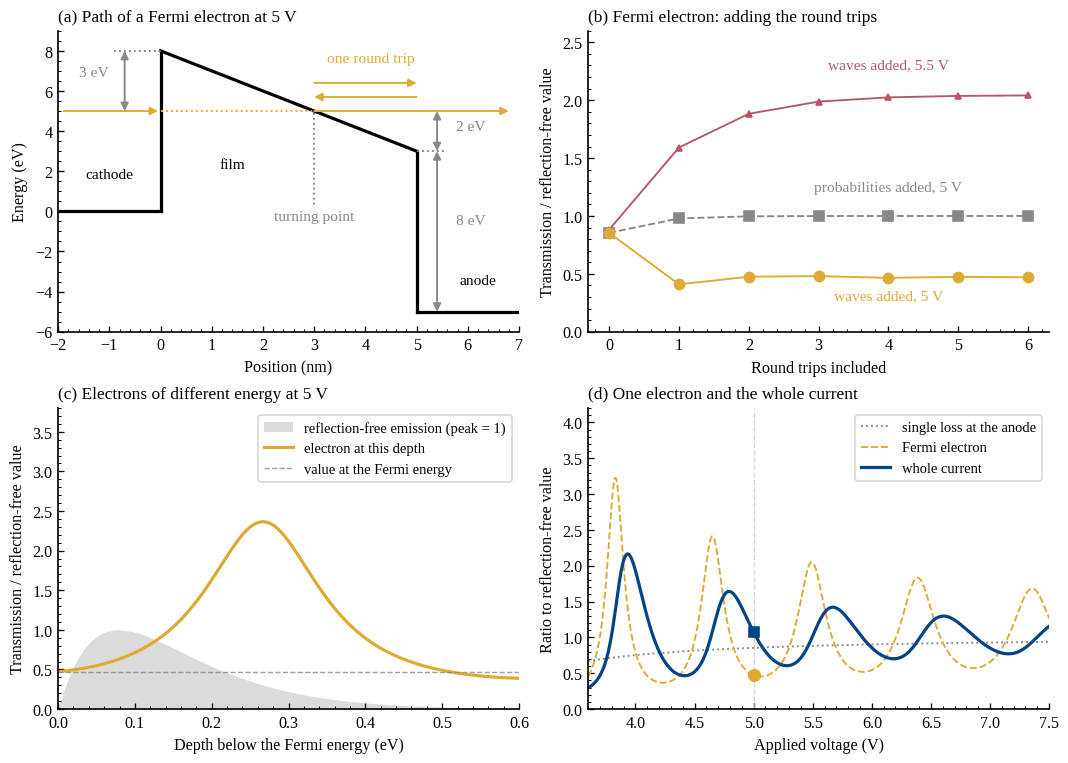

Let's follow one electron, starting at the left of panel (a). It has the highest filled energy in the cathode, the Fermi energy. This is a calculated model: a uniform 5 nm film with perfectly sharp edges, no scattering, and an electron mass half the free value. The field is 1 V/nm, which many real insulating films would not survive.

Our electron tunnels along the dotted yellow line and comes out at the turning point. From there it runs downhill and reaches the anode edge with 2 eV of kinetic energy. Then the floor drops by another 8 eV. Its speed would jump by a factor $\sqrt{10/2}\approx2.24$, and a wave meeting so sudden a change is partly reflected, even when the step goes down. The reflected fraction is $(1.24/3.24)^2\approx0.15$.

Go to panel (b), at zero round trips. There is the loss: both 5 V series start near 0.85, where 1 means that nothing reflects the electron after the barrier.

The reflected part runs back uphill, meets the barrier, and is turned round almost completely. Follow the grey squares: if we add probabilities, these repeated attempts recover the whole loss. But the electron returns as a wave, so follow the yellow circles. One round trip does far more damage than the first reflection did. At 5.5 V the same circuit helps instead.

Now give our electron a companion from deeper in the cathode. In panel (c), find the depth at which the yellow curve peaks, and lower the electron's path in panel (a) by that amount. The ramp falls 1 eV per nanometre, so the turning point moves right by the same number in nanometres. The round trip loses twice that, a little over half a nanometre.

On a straight ramp, this is equivalent to cutting off the fast end of the run, where the wavelength is about 1.2 nm. The companion's circuit is therefore shorter by roughly 0.4 of a wave, enough to turn cancellation into reinforcement.

Do such companions matter? The grey hill shows how much each depth would contribute without reflection. Find the two depths where the yellow curve passes 1, and draw a vertical line at each. About two fifths of the grey area lies between the lines, among electrons that reflection helps.

So look at the two markers in panel (d). At the same voltage, our electron is strongly suppressed, while the whole current sits slightly above its reflection-free value.

Now look left from the yellow marker to the nearest yellow crest. Our electron passed that crest at a lower voltage; its deeper companions, with less kinetic energy at the anode, are only reaching it now. That is why each blue crest stands to the right of its yellow one.